\section{One-particle energy distribution in a finite isolated ideal gas}

Consider $N\ge 2$ identical classical point particles of mass $m$ in a cell of volume $V$ with fixed, rigid walls. The particles have no internal degrees of freedom and no potential energy inside the cell, so the Hamiltonian is
\begin{equation}
H=\sum_{i=1}^{N}\varepsilon_i ,\qquad \varepsilon_i=\frac{\mathbf p_i^2}{2m}.
\end{equation}
The gas is isolated with total energy $E>0$ and is described by the microcanonical ensemble: its probability density in phase space is proportional to $\delta(E-H)$. No other constraint is imposed. In particular, the total momentum and the total angular momentum, which the walls can take up, are left free. Angle brackets without a subscript denote averages in this ensemble, $k_B$ is Boltzmann's constant, and half the number of momentum components is written
\begin{equation}
n=\frac{3N}{2}.
\end{equation}

\subsection*{Problem 1. Density of states and temperature}

Find the volume $W_N(E)$ of the region $H\le E$ in momentum space and its derivative $g_N(E)=dW_N/dE$. Adopt the volume definition of the entropy, $S=k_B\ln[V^N W_N/(N!\,h^{3N})]$, where $h$ is Planck's constant, and find the temperature from $1/T=(\partial S/\partial E)_{V,N}$.

\paragraph{Solution.}
The region is a ball of radius $\sqrt{2mE}$ in $3N$ dimensions. Its volume scales as the radius to the power $3N$, so $W_N=c_N E^{n}$ with a constant $c_N$. To fix the constant, evaluate the integral of $\exp(-\beta H)$ over all momenta, for any $\beta>0$, in two ways. In Cartesian components it is a product of $3N$ Gaussian integrals, each equal to $(2\pi m/\beta)^{1/2}$. Summed over energy shells it is an integral over $g_N$. Hence
\begin{equation}
\left(\frac{2\pi m}{\beta}\right)^{n}
=\int_0^\infty g_N(E')\exp(-\beta E')\,dE'
=\frac{c_N\,\Gamma(n+1)}{\beta^{n}} .
\label{eq:laplace}
\end{equation}
Solving for $c_N$ gives
\begin{equation}
W_N(E)=\frac{(2\pi m E)^{n}}{\Gamma(n+1)},\qquad
g_N(E)=\frac{(2\pi m)^{n}}{\Gamma(n)}\,E^{\,n-1}.
\label{eq:dos}
\end{equation}
This derivation holds for a single particle as well, for which $g_1(\varepsilon)=(2\pi m)^{3/2}\varepsilon^{1/2}/\Gamma(3/2)$, with $\Gamma(3/2)=\sqrt{\pi}/2$. The entropy depends on the energy through the term $nk_B\ln E$, and therefore
\begin{equation}
k_BT=\frac{E}{n}=\frac{2E}{3N}.
\label{eq:temp}
\end{equation}
Equation~\eqref{eq:temp} is the meaning of $T$ for the isolated gas in all that follows.

\subsection*{Problem 2. The distribution of one particle's energy}

Find the probability density $P_N(\varepsilon)$ for the energy of a chosen particle. Verify its normalization and locate its maximum.

\paragraph{Solution.}
The ensemble is symmetric under permutations, so we may choose particle 1. The position integrals give a factor $V^N$ that cancels between numerator and denominator, leaving
\begin{equation}
P_N(\varepsilon)=\frac{1}{g_N(E)}\int d^{3N}p\;\delta(\varepsilon-\varepsilon_1)\,\delta(E-H).
\end{equation}
The first delta function allows us to replace $\varepsilon_1$ by $\varepsilon$ in the second, which then requires the remaining $N-1$ particles to share the energy $E-\varepsilon$. The integral separates into a factor for particle 1 and a factor for the rest:
\begin{equation}
P_N(\varepsilon)=\frac{g_1(\varepsilon)\,g_{N-1}(E-\varepsilon)}{g_N(E)} .
\label{eq:product}
\end{equation}
By Eq.~\eqref{eq:dos}, $g_{N-1}$ contains the energy to the power $3(N-1)/2-1=(3N-5)/2=n-5/2$. The powers of $2\pi m$ cancel, and we obtain
\begin{equation}
P_N(\varepsilon)=A_N\,\frac{\varepsilon^{1/2}}{E^{3/2}}
\left(1-\frac{\varepsilon}{E}\right)^{(3N-5)/2},\qquad
A_N=\frac{\Gamma(n)}{\Gamma(3/2)\,\Gamma(n-3/2)},
\label{eq:main}
\end{equation}
for $0\le\varepsilon\le E$, and $P_N=0$ outside this interval. The factor $\varepsilon^{1/2}$ counts the states of the chosen particle, and the last factor counts the states left to the others. Neither the mass nor the volume appears.

For the normalization, put $x=\varepsilon/E$ and use Euler's beta integral,
\begin{equation}
\int_0^1 x^{a-1}(1-x)^{b-1}\,dx=\frac{\Gamma(a)\,\Gamma(b)}{\Gamma(a+b)},\qquad a,b>0 .
\label{eq:beta}
\end{equation}
With $a=3/2$ and $b=n-3/2$ the integral equals $1/A_N$, so $P_N$ integrates to one.

For $N\ge2$ the density vanishes at both ends of the interval. Its logarithmic derivative is $1/(2\varepsilon)-(3N-5)/[2(E-\varepsilon)]$, which has a single zero. The most probable energy is therefore
\begin{equation}
\varepsilon_{\mathrm{mp}}=\frac{E}{3N-4}=\frac{3N}{3N-4}\,\frac{k_BT}{2}.
\label{eq:mode}
\end{equation}

\subsection*{Problem 3. Moments and correlations}

Calculate $\langle\varepsilon^s\rangle$ and the ratio $\langle\varepsilon^2\rangle/\langle\varepsilon\rangle^2$. Find the variance of one particle's energy and the covariance of the energies of two different particles.

\paragraph{Solution.}
Multiplying Eq.~\eqref{eq:main} by $\varepsilon^s$ changes the parameter $a$ of the beta integral to $s+3/2$. For $s>-3/2$,
\begin{equation}
\langle\varepsilon^s\rangle
=E^s\,\frac{\Gamma(s+3/2)}{\Gamma(3/2)}\,\frac{\Gamma(n)}{\Gamma(n+s)} .
\label{eq:moments}
\end{equation}
The recurrence $\Gamma(z+1)=z\Gamma(z)$ reduces the first two moments to
\begin{equation}
\langle\varepsilon\rangle=\frac{3E}{2n}=\frac{E}{N}=\frac32k_BT,\qquad
\langle\varepsilon^2\rangle=\frac{15E^2}{4n(n+1)}=\frac{5E^2}{N(3N+2)} .
\label{eq:first}
\end{equation}
Their ratio depends on the particle number and not on the energy:
\begin{equation}
\frac{\langle\varepsilon^2\rangle}{\langle\varepsilon\rangle^2}=\frac{5N}{3N+2}.
\label{eq:ratio}
\end{equation}
Subtracting one and multiplying by $\langle\varepsilon\rangle^2$ gives the variance,
\begin{equation}
\sigma^2=\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2
=\frac{2(N-1)}{3N+2}\left(\frac{E}{N}\right)^2 .
\label{eq:var}
\end{equation}

The covariance follows from the constraint. The sum of all the $\varepsilon_i$ is fixed, so its covariance with $\varepsilon_1$ is zero. By permutation symmetry this reads $\sigma^2+(N-1)\,\mathrm{Cov}(\varepsilon_1,\varepsilon_2)=0$, whence
\begin{equation}
\mathrm{Cov}(\varepsilon_1,\varepsilon_2)=-\frac{\sigma^2}{N-1}
=-\frac{2}{3N+2}\left(\frac{E}{N}\right)^2 .
\label{eq:cov}
\end{equation}
The energies of two particles are thus anticorrelated, with correlation coefficient $-1/(N-1)$, although the Hamiltonian contains no interaction between them.

\subsection*{Problem 4. The thermodynamic limit}

Let $N\to\infty$ at fixed $E/N$. Find the limiting distribution of $u=\varepsilon/k_BT$ and its correction of order $1/N$ at fixed $u$. Check the correction against Eq.~\eqref{eq:ratio}.

\paragraph{Solution.}
Since $\varepsilon/E=u/n$, the density of $u$, namely $f_N(u)=k_BT\,P_N(\varepsilon)$, is
\begin{equation}
f_N(u)=\frac{2}{\sqrt\pi}\,C_N\,u^{1/2}\left(1-\frac un\right)^{n-5/2},\qquad
C_N=\frac{\Gamma(n)}{n^{3/2}\,\Gamma(n-3/2)},
\label{eq:scaled}
\end{equation}
for $0\le u\le n$. To expand the constant we use Stirling's series at fixed $a$,
\begin{equation}
\ln\Gamma(n+a)=\left(n+a-\frac12\right)\ln n-n+\frac12\ln 2\pi
+\frac{a^2-a+1/6}{2n}+O(n^{-2}).
\end{equation}
The difference between the cases $a=0$ and $a=-3/2$ gives $\ln C_N=-15/(8n)+O(n^{-2})$. The series of the logarithm gives, at fixed $u$,
\begin{equation}
\left(n-\frac52\right)\ln\left(1-\frac un\right)
=-u+\frac{5u-u^2}{2n}+O(n^{-2}).
\end{equation}
Adding the two expansions, exponentiating and putting $n=3N/2$, we find
\begin{equation}
f_N(u)=f_\infty(u)\left[1-\frac{4u^2-20u+15}{12N}+O(N^{-2})\right],\qquad
f_\infty(u)=\frac{2}{\sqrt\pi}\,u^{1/2}\exp(-u).
\label{eq:expansion}
\end{equation}
In terms of the energy, the limit is the Maxwell--Boltzmann distribution
\begin{equation}
P_\infty(\varepsilon)=\frac{2}{\sqrt\pi}\,\frac{\varepsilon^{1/2}}{(k_BT)^{3/2}}
\exp\left(-\frac{\varepsilon}{k_BT}\right),\qquad k_BT=\frac{2E}{3N}.
\label{eq:mb}
\end{equation}
Its maximum lies at $k_BT/2$, the limit of Eq.~\eqref{eq:mode}. Its moments are $\langle u^s\rangle_\infty=\Gamma(s+3/2)/\Gamma(3/2)$, which for $s=1,2,3,4$ equal $3/2$, $15/4$, $105/8$ and $945/16$. The first two give the moment ratio $5/3$.

With these moments, the averages of $4u^2-20u+15$ multiplied by $1$, $u$ and $u^2$ over $f_\infty$ are $0$, $0$ and $30$. The correction therefore preserves the normalization and the mean, and it lowers $\langle u^2\rangle$ by $5/(2N)$. Division by $\langle u\rangle^2=9/4$ turns this into a shift of $-10/(9N)$ in the moment ratio. That agrees with the expansion of Eq.~\eqref{eq:ratio}:
\begin{equation}
\frac{5N}{3N+2}=\frac53\left(1-\frac{2}{3N+2}\right)=\frac53-\frac{10}{9N}+O(N^{-2}).
\label{eq:deficit}
\end{equation}

\subsection*{Problem 5. Crossing points and the high-energy tail}

Show that for every $N\ge2$ the densities $f_N$ and $f_\infty$ cross twice. Then compare the probabilities $Q_N(u_0)$ and $Q_\infty(u_0)$ that a chosen particle has an energy above $u_0k_BT$.

\paragraph{Solution.}
For $0<u<n$ the ratio of the densities and its logarithmic derivative are
\begin{equation}
r_N(u)=\frac{f_N(u)}{f_\infty(u)}=C_N\left(1-\frac un\right)^{n-5/2}\exp(u),\qquad
\frac{d\ln r_N}{du}=\frac{5/2-u}{n-u}.
\label{eq:r}
\end{equation}
Because $n\ge3$, the ratio rises up to $u=5/2$ and then falls, reaching zero at $u=n$; beyond that point it stays zero. It can therefore pass through the value one at most twice.

The two densities have the same normalization, so their difference changes sign at least once. Suppose that it did so at a single point $u_1$. Then $(u-u_1)(f_N-f_\infty)$ would have one sign throughout and a nonzero integral. But this integral vanishes, since the densities share both their normalization and their mean. There are consequently two crossings, $u_-<5/2<u_+$. The isolated gas has more probability than the Maxwell--Boltzmann gas between them and less on either side. As $N\to\infty$ the crossings approach the zeros of the polynomial in Eq.~\eqref{eq:expansion}, which are $(5\pm\sqrt{10})/2$.

Each finite gas has a surplus over the Maxwell--Boltzmann density at intermediate energies and a deficit on either side, as the figure shows for $f_N(u)$ with $N=2$, $4$ and $10$ at the same $k_BT$. For two particles the density is symmetric about $u=3/2$ and ends at $u=3$, whereas for ten it already lies close to $f_\infty$. The vertical lines mark the limiting crossings, $u_-=0.919$ and $u_+=4.08$.

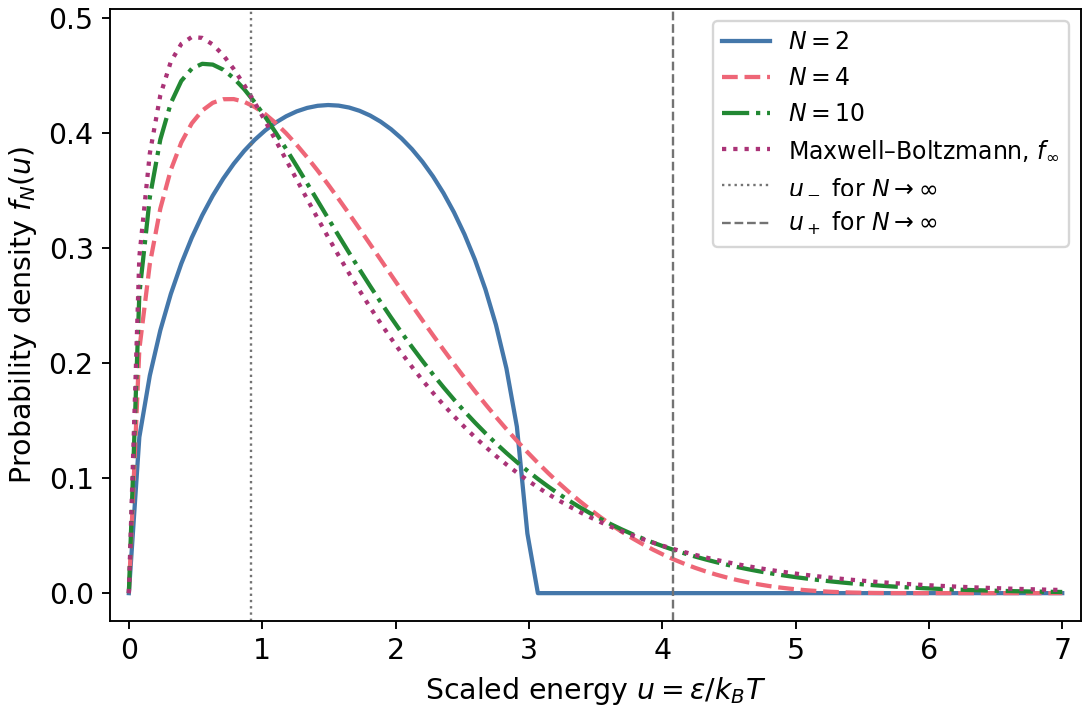

The tail probabilities are
\begin{equation}
Q_N(u_0)=\int_{u_0}^{n}f_N(u)\,du,\qquad
Q_\infty(u_0)=\mathrm{erfc}\sqrt{u_0}+2\sqrt{\frac{u_0}{\pi}}\,\exp(-u_0).
\label{eq:tail}
\end{equation}
The second follows from one integration by parts and the substitution $u=t^2$, with erfc the complementary error function. For $u_0\ge n$ we have $Q_N=0$. For $5/2\le u_0<n$ the ratio $r_N$ decreases over the range of integration, so
\begin{equation}
Q_N(u_0)<r_N(u_0)\,Q_\infty(u_0).
\label{eq:bound}
\end{equation}
At any fixed $N$ the quotient $Q_N/Q_\infty$ thus tends to zero as the threshold approaches the total energy.

If the threshold exceeds $E/2$, that is $u_0>n/2$, two particles cannot both lie above it. The $N$ events ``particle $i$ lies above the threshold'' are then mutually exclusive, and the probability that some particle does so is $NQ_N(u_0)$.

\subsection*{Problem 6. Comparison with the canonical ensemble}

Let the same $N$ particles be in canonical equilibrium at temperature $T$. Average Eq.~\eqref{eq:main} over the total energy, and use the result to account for the difference between $5N/(3N+2)$ and $5/3$.

\paragraph{Solution.}
The canonical density is proportional to $\exp(-H/k_BT)$ and is constant on each energy shell. The canonical ensemble is therefore a mixture of microcanonical ones. By Eqs.~\eqref{eq:laplace} and \eqref{eq:dos}, the total energy $E'$ has the probability density
\begin{equation}
w(E')=\frac{E'^{\,n-1}\exp(-E'/k_BT)}{\Gamma(n)\,(k_BT)^n}.
\label{eq:w}
\end{equation}
Write $P_N(\varepsilon\,|\,E')$ for Eq.~\eqref{eq:main} at total energy $E'$. In its product with $w$, the factors $E'^{\,n-1}$ and $\Gamma(n)$ cancel. With $y=E'-\varepsilon$,
\begin{equation}
\int_\varepsilon^\infty w(E')\,P_N(\varepsilon\,|\,E')\,dE'
=\frac{\varepsilon^{1/2}\exp(-\varepsilon/k_BT)}{\Gamma(3/2)\,\Gamma(n-3/2)\,(k_BT)^n}
\int_0^\infty y^{\,n-5/2}\exp(-y/k_BT)\,dy .
\end{equation}
The last integral equals $\Gamma(n-3/2)(k_BT)^{n-3/2}$, so the right-hand side is $P_\infty(\varepsilon)$. In the canonical ensemble the Maxwell--Boltzmann distribution holds at every $N$. The particle energies are also independent there, because $\exp(-H/k_BT)$ factorizes.

Denote canonical averages by the subscript c. Equation~\eqref{eq:w} gives $\langle E'\rangle_{\mathrm c}=nk_BT$ and $\langle E'^2\rangle_{\mathrm c}=n(n+1)(k_BT)^2$. Averaging the shell moments of Eq.~\eqref{eq:first} over $w$ then yields
\begin{equation}
\frac{\langle\varepsilon^2\rangle_{\mathrm c}}{\langle\varepsilon\rangle_{\mathrm c}^2}
=\frac{5N}{3N+2}\,\frac{\langle E'^2\rangle_{\mathrm c}}{\langle E'\rangle_{\mathrm c}^2}
=\frac{5N}{3N+2}\left(1+\frac{2}{3N}\right)=\frac53 .
\end{equation}
The fluctuation of the total energy, whose relative variance is $2/(3N)$, supplies the whole difference between the two moment ratios. It vanishes as $N\to\infty$, where the one-particle distributions of the two ensembles coincide.

\subsection*{Problem 7. Ten sodium atoms in an isolated cell}

A model vapour cell holds $N=10$ Na atoms of mass $m=22.99$~amu with total energy $E=0.60$~eV. Treat the atoms as classical, structureless point particles under the premises stated at the outset. Find (a) the temperature and the energy distribution, with its mean, maximum and width; (b) the moment ratio, and the number of atoms at which it comes within $1\,\%$ of $5/3$; (c) the largest, root-mean-square and mean speeds; (d) the probabilities of high energies. Compare with the canonical gas at the same temperature.

\paragraph{Solution.}
(a) Here $n=15$, and Eq.~\eqref{eq:temp} gives $k_BT=40$~meV, or $T=464$~K. The distribution \eqref{eq:main} becomes
\begin{equation}
P_{10}(\varepsilon)=57.5\;\frac{\varepsilon^{1/2}}{E^{3/2}}\left(1-\frac{\varepsilon}{E}\right)^{25/2}.
\end{equation}
The mean energy is $60$~meV in both ensembles. The most probable energy is $E/26=23.1$~meV, against the canonical $20$~meV. Equation~\eqref{eq:var} gives $\sigma=45$~meV, against the canonical $\sqrt{2/3}\,\langle\varepsilon\rangle=49.0$~meV. By Eq.~\eqref{eq:cov}, the energies of any two atoms have the correlation coefficient $-1/9$.

Solving $r_{10}(u)=1$ numerically gives $u_-=0.939$ and $u_+=3.94$. The isolated gas therefore has the higher probability density between $37.6$ and $158$~meV. The ratio of the densities peaks at $r_{10}(5/2)=1.09$.

(b) Equation~\eqref{eq:ratio} gives
\begin{equation}
\frac{\langle\varepsilon^2\rangle}{\langle\varepsilon\rangle^2}=\frac{25}{16}=1.5625,
\end{equation}
which lies $6.25\,\%$ below $5/3$. By Eq.~\eqref{eq:deficit} the relative deficit is $2/(3N+2)$, and it falls to $1\,\%$ at $N=66$.

(c) An atom has its largest speed when it carries all the energy, so $v_{\max}=\sqrt{2E/m}=2.24$~km/s. The root-mean-square speed is $\sqrt{2E/(Nm)}=710$~m/s in both ensembles. The mean speed follows from Eq.~\eqref{eq:moments} with $s=1/2$:
\begin{equation}
\langle v\rangle=\sqrt{\frac2m}\,\langle\varepsilon^{1/2}\rangle
=\sqrt{\frac{8k_BT}{\pi m}}\;\frac{\sqrt n\,\Gamma(n)}{\Gamma(n+1/2)}
=659\ \mathrm{m/s}.
\end{equation}
The first factor of the product is the canonical mean speed, $654$~m/s. The isolated gas exceeds it by $0.84\,\%$.

(d) Evaluating Eq.~\eqref{eq:tail}, with numerical integration for $Q_{10}$, gives the following probabilities that a chosen atom lies above the energy $u_0k_BT$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$u_0$ & $u_0k_BT$ (meV) & $Q_{10}$ & $Q_\infty$ & $Q_{10}/Q_\infty$\\
\hline
1 & $40$ & $0.594$ & $0.572$ & $1.04$\\
3 & $120$ & $0.105$ & $0.112$ & $0.944$\\
5 & $200$ & $0.0110$ & $0.0186$ & $0.592$\\
8 & $320$ & $1.09 \times 10^{-4}$ & $0.00113$ & $0.0960$\\
12 & $480$ & $1.41 \times 10^{-9}$ & $2.50 \times 10^{-5}$ & $5.64 \times 10^{-5}$\\
15 & $600$ & $0$ & $1.38 \times 10^{-6}$ & $0$\\
\hline
\end{tabular}
\end{center}
At $u_0=8$ the quotient lies below $r_{10}(8)=0.191$, as Eq.~\eqref{eq:bound} requires. This threshold exceeds $E/2$, so the probability that some atom in the isolated cell lies above it is $10\,Q_{10}=0.00109$. For the ten independent atoms of the canonical gas the corresponding probability is $1-(1-Q_\infty)^{10}=0.0113$, larger by a factor of $10.4$.

For this ten-atom model, the Maxwell--Boltzmann distribution at $k_BT=2E/(3N)$ thus reproduces the mean energy and gives the mean speed to better than one per cent, while it overestimates the probability that an atom holds more than four fifths of the total energy ($u_0=12$) by a factor of $1.8 \times 10^{4}$.